# Multiband WKB: comments in the margin

**1. On the operator behind $H(k,z)$.** Let $A,B,C$ be Hermitian matrices that depend smoothly on $z$, and let
$$H(k,z)=A k^2+Bk+C,\qquad \hat H=\hat kA\hat k+\tfrac12(B\hat k+\hat kB)+C,\qquad \hat k=-i\epsilon\frac{d}{dz}.$$
The parameter $\epsilon$ counts derivatives of slowly varying quantities and is set to 1 at the end. The envelope vector obeys $\hat H\mathbf F=E\mathbf F$. Subscripts $k,z$ denote partial derivatives, and a prime denotes the total derivative along a curve $k(z)$.

Insert $\mathbf F=e^{iS/\epsilon}\mathbf a$ with $S'=k(z)$ real. Each $\hat k$ to the left of the exponential becomes $k-i\epsilon\,d/dz$ to its right, so
$$(\hat H-E)\mathbf F=e^{iS/\epsilon}\Big\{(H-E)\mathbf a-i\epsilon\big[H_k\mathbf a'+\tfrac12(H_k)'\mathbf a\big]-\epsilon^2(A\mathbf a')'\Big\}.$$
The half in front of $(H_k)'$ comes from the symmetric ordering.

**2. On the local wave number.** Write $\mathbf a=\mathbf a_0+\epsilon\mathbf a_1+\dots$ The order $\epsilon^0$ is $(H-E)\mathbf a_0=0$. A nonzero solution requires
$$\det[H(k_n,z)-E]=0 .$$
Let $E_n(k,z)$ be the eigenvalue branch that equals $E$ at $k=k_n(z)$. Let it be nondegenerate, with normalised eigenvector $\chi$. Then $\mathbf a_0=c(z)\chi$, with $c$ still free.

**3. On the amplitude.** The order $\epsilon^1$ is
$$(H-E)\mathbf a_1=i\big[H_k\mathbf a_0'+\tfrac12(H_k)'\mathbf a_0\big].$$
Multiplication by $\chi^\dagger$ removes the left side, because $\chi^\dagger(H-E)=0$. Define $w=\partial E_n/\partial k=\hbar v_n$. The Hellmann–Feynman theorem gives $w=\chi^\dagger H_k\chi$, hence
$$w'=\chi'^\dagger H_k\chi+\chi^\dagger(H_k)'\chi+\chi^\dagger H_k\chi' .$$
With this the projected equation becomes
$$wc'+\big[\tfrac12w'+i\,\mathrm{Im}(\chi^\dagger H_k\chi')\big]c=0 .$$
The real part of $c'/c$ is $-w'/2w$, which integrates to $|c|\propto|v_n|^{-1/2}$. The imaginary part is a phase.

**4. On the phase, which has two parts.** Differentiate $(H-E_n)\chi=0$ with respect to $k$ and take the adjoint:
$$\chi^\dagger(H_k-w)=-\chi_k^\dagger(H-E_n).$$
Use this with $\chi'=\chi_z+k'\chi_k$. The number $\chi_k^\dagger(H-E_n)\chi_k$ is real and drops out of the imaginary part, so
$$\mathrm{Im}(\chi^\dagger H_k\chi')=w\,\mathrm{Im}(\chi^\dagger\chi')-\mathrm{Im}\big[\chi_k^\dagger(H-E_n)\chi_z\big].$$
The phase of $c$ is therefore
$$\varphi_n=-\int\mathrm{Im}(\chi^\dagger\chi')\,dz+\int\mathrm{Im}\big[\chi_k^\dagger(H-E_n)\chi_z\big]\frac{dz}{w}.$$
The first part is the geometric (Berry) phase. The second needs an eigenvector that depends on both $k$ and $z$.

The envelope equation is linear, so solutions on different propagating branches add. With constants $C_n$ and $\epsilon=1$,
$$\mathbf F=\sum_n C_n\,\chi_n\,|v_n|^{-1/2}\exp\Big(i\int k_n\,dz+i\varphi_n\Big).$$

**5. On the places where this fails.** Let $\chi_m$ be the other eigenvectors at the same $(k,z)$. The component of $\mathbf a_1$ along $\chi_m$ is
$$\frac{i\,\chi_m^\dagger[H_k\mathbf a_0'+\frac12(H_k)'\mathbf a_0]}{E_m-E}.$$
It diverges as $E_m\to E$ unless the numerator vanishes too. The amplitude $|v_n|^{-1/2}$ diverges where $w=0$. Both cases are visible in the determinant: at a root $k_n$,
$$\frac{\partial}{\partial k}\det(H-E)=w\prod_{m\ne n}(E_m-E).$$
This is zero when two roots $k$ merge. Either the merging roots belong to one branch (a turning point), or two branches are degenerate. The first case can be repaired for an isolated branch.

**6. On the turning point.** Let $w=0$ at $(k_0,z_0)$, with $E_{kk}>0$, $E_z>0$ and the branch isolated; $E_{kk},E_z$ are derivatives of $E_n$. Put $\hat q=\hat k-k_0$ and $y=z-z_0$. Take $\hat q$ of order $\epsilon^{1/3}$ and $y$ of order $\epsilon^{2/3}$, which respects $[y,\hat q]=i\epsilon$. Try
$$\mathbf F=\chi f+\chi_k\,\hat qf+O(\epsilon^{2/3}),$$
with $\chi,\chi_k$ taken at $(k_0,z_0)$. The order $\epsilon^{1/3}$ cancels because $(H-E)\chi_k+H_k\chi=0$ at $w=0$. Projecting the order $\epsilon^{2/3}$ on $\chi$ gives
$$\big[\tfrac12\chi^\dagger H_{kk}\chi+\chi^\dagger H_k\chi_k\big]\hat q^2f+(\chi^\dagger H_z\chi)\,yf=0 .$$
Differentiating the eigenvalue equation twice and projecting yields
$$E_{kk}=\chi^\dagger H_{kk}\chi+2\chi^\dagger H_k\chi_k-2w\chi^\dagger\chi_k .$$
At $w=0$ the bracket is thus $\frac12E_{kk}$, and $\chi^\dagger H_z\chi=E_z$. The scalar equation $\frac12E_{kk}\hat q^2f+E_zyf=0$ has the decaying solution
$$f=e^{ik_0y/\epsilon}\,\mathrm{Ai}\big[(2E_z/\epsilon^2E_{kk})^{1/3}y\big].$$
On the allowed side its asymptotic form is proportional to $|y|^{-1/4}\sin(\theta+\pi/4)$, where $\theta=\epsilon^{-1}\int_z^{z_0}|k-k_0|\,dz$. The incoming wave contains $e^{-i\theta}$ and the outgoing wave $e^{i\theta}$. The ratio of their coefficients is $-e^{i\pi/2}=e^{-i\pi/2}$. A left turning point, with $E_z<0$, is the mirror image and gives the same factor.

**7. On the quantisation rule.** Take a closed orbit $E_n(k,z)=E$ with two such turning points, traversed in the direction $dz/d\tau=w$, $dk/d\tau=-E_z$. Choose $\chi$ single-valued on it, and let $\gamma_n$ be $\varphi_n$ accumulated over one circuit. The wave must return to itself:
$$\oint k_n\,dz+\gamma_n-\frac{\pi}{2}-\frac{\pi}{2}=2\pi l
\quad\Longrightarrow\quad
\oint k_n\,dz+\gamma_n=2\pi\big(l+\tfrac12\big).$$
A rephasing of $\chi$ that winds once round the orbit changes $\gamma_n$ by $2\pi$ and relabels $l$.

If $H=H_0(k)+V(z)$ with scalar $V$, then $\chi$ depends on $k$ alone. The second part of $\varphi_n$ vanishes. The first is an integral over $k$ that runs out and back over the same interval, so $\gamma_n=0$.

**8. On a matrix where both parts of the phase count.** In dimensionless variables, with $\beta,\delta>0$ and Pauli matrices $\sigma$, let
$$H=\tfrac12(k^2+z^2)+\beta(z\sigma_x+k\sigma_y)+\delta\sigma_z .$$
The upper branch is $E=r^2/2+R$ with $r^2=k^2+z^2$ and $R=\sqrt{\delta^2+\beta^2r^2}$. Its orbits are circles run clockwise, so $\oint k\,dz=\pi r^2$. One circuit lasts $\tau=2\pi/(1+\beta^2/R)$. With the upper spinor proportional to $(R+\delta,\ \beta(z+ik))$, the two parts are
$$\gamma=\pi\Big(1-\frac{\delta}{R}\Big)+\frac{\pi\beta^2\delta}{R(R+\beta^2)}=\pi-\frac{\pi\delta}{R+\beta^2}.$$
Restoring $\epsilon$, the rule reads $r^2/2=\epsilon l+\epsilon\delta/[2(R+\beta^2)]$. At fixed $J=\epsilon l$, with $R_J=\sqrt{\delta^2+2\beta^2J}$, the energy to first order is
$$E=J+R_J+\epsilon\Big(1+\frac{\beta^2}{R_J}\Big)\frac{\delta}{2(R_J+\beta^2)}=J+R_J+\frac{\epsilon\delta}{2R_J}.$$
For comparison, the operator couples the oscillator states $|l,\uparrow\rangle$ and $|l-1,\downarrow\rangle$ in pairs. For $l\ge1$ the upper eigenvalue of a pair is
$$E=\epsilon l+\sqrt{(\delta+\epsilon/2)^2+2\beta^2\epsilon l}.$$
Its first-order term at fixed $J$ is also $\epsilon\delta/2R_J$. The Berry phase alone would give this term an extra factor $1+\beta^2/R_J$.

**9. On the hard wall of an inversion layer.** Consider holes at a Si(111) surface with zero in-plane wave vector. Count hole energy downward from the valence edge at the interface, $z=0$, and let $z$ increase into the silicon. The surface field $\mathcal E_s$ is taken as constant, so the hole potential is $e\mathcal E_sz$. The barrier is taken as impenetrable: $\mathbf F(0)=0$.

In the six-band Luttinger–Kohn model the heavy holes decouple here. The light-hole and split-off components form two identical blocks, in a suitable choice of basis phases
$$H=\begin{pmatrix}(\gamma_1+2\gamma_3)t&2\sqrt2\,\gamma_3t\\2\sqrt2\,\gamma_3t&\gamma_1t+\Delta\end{pmatrix}+e\mathcal E_sz,\qquad t=\frac{\hbar^2k^2}{2m_0}.$$
Here $\gamma_1,\gamma_3$ are Luttinger parameters, not phases. The eigenvectors on the propagating branch are real, so $\varphi_n=0$; they are even in $k$.

Let $u=E-e\mathcal E_sz$, $s=u/\Delta$ and $T=t/\Delta$. The determinant condition is
$$aT^2+bT-s(1-s)=0,$$
$$a=(\gamma_1+4\gamma_3)(\gamma_1-2\gamma_3),\qquad b=\gamma_1+2\gamma_3-2(\gamma_1+\gamma_3)s .$$
For $a>0$ and $0<s<1$ the product of the roots is negative. One root propagates and the other is evanescent:
$$T(s)=\frac{-b+\sqrt{b^2+4as(1-s)}}{2a}>0$$
is the propagating one. The two roots have linearly independent eigenvectors. A common one would be annihilated by the coefficient matrix of $t$, whose determinant is $a\neq0$.

At the wall, the incident and reflected waves share one vector, and an evanescent wave carries the other. To leading order $\mathbf F(0)=0$ therefore makes the evanescent amplitude zero and the reflection factor $-1=e^{-i\pi}$. One soft turning point and one wall give
$$2\int_0^{E/e\mathcal E_s}k\,dz-\frac{\pi}{2}-\pi=2\pi l
\quad\Longrightarrow\quad
\int_0^{E/e\mathcal E_s}k\,dz=\pi\big(l+\tfrac34\big).$$
Since $dz=-du/e\mathcal E_s$, the field that places level $l$ at energy $E$ is
$$\mathcal E_s=\frac{\sqrt{2m_0\Delta}}{\hbar}\,\frac{\Delta}{e\pi(l+\frac34)}\int_0^{E/\Delta}\sqrt{T(s)}\,ds .$$

**10. On the numbers.** Take $\Delta=$ 0.044 eV (300 K, compiled value, Ioffe Institute NSM archive) and assumed Luttinger parameters $\gamma_1=$ 4.3 and $\gamma_3=$ 1.4. Which field puts the third level of this block, $l=2$, at $E=$ 30 meV?

This energy is below $\Delta$, as comment 9 requires. The integral over $s$ is 0.1566, and the result is
$$\mathcal E_s=\text{8570}\ \text{V/cm},$$
with the turning point at $z=$ 35.0 nm. A parabolic light-hole branch, $E=(\gamma_1+2\gamma_3)t$, would give the smaller field 7710 V/cm. The coupling to the split-off component bends the branch downward, so a given energy belongs to a larger $k$ and a larger phase integral.

How much does this bending change the field required at other energies? The plot shows $\mathcal E_s$ against the energy $E$ of the level $l=2$ for the multiband rule and for the parabolic branch, with $\Delta=$ 0.044 eV, $\gamma_1=$ 4.3 and $\gamma_3=$ 1.4 held fixed. The two curves nearly coincide at low energy and separate as $E$ rises towards $\Delta$, with the multiband field always the larger.

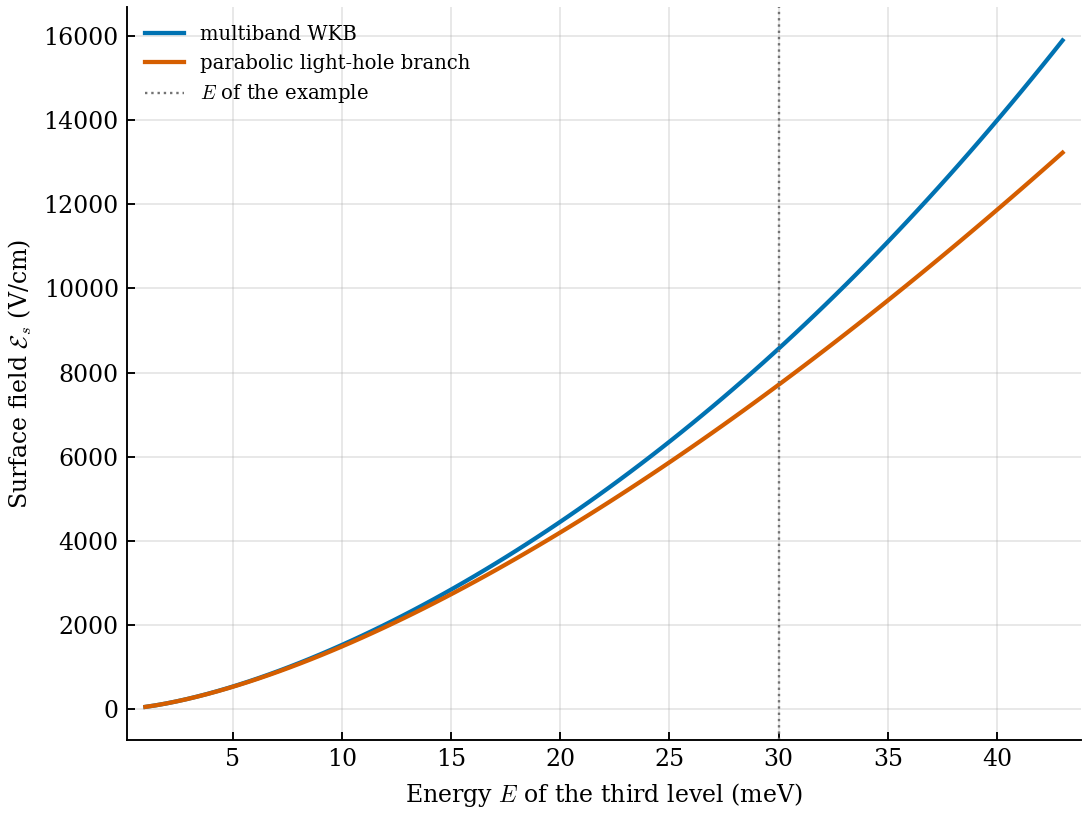

Diagonalising the same two-component operator at the field $\mathcal E_s$, with 60 sine functions per component in a box of 80 nm, places the third level at 30.0 meV, against the 30 meV of the multiband WKB rule.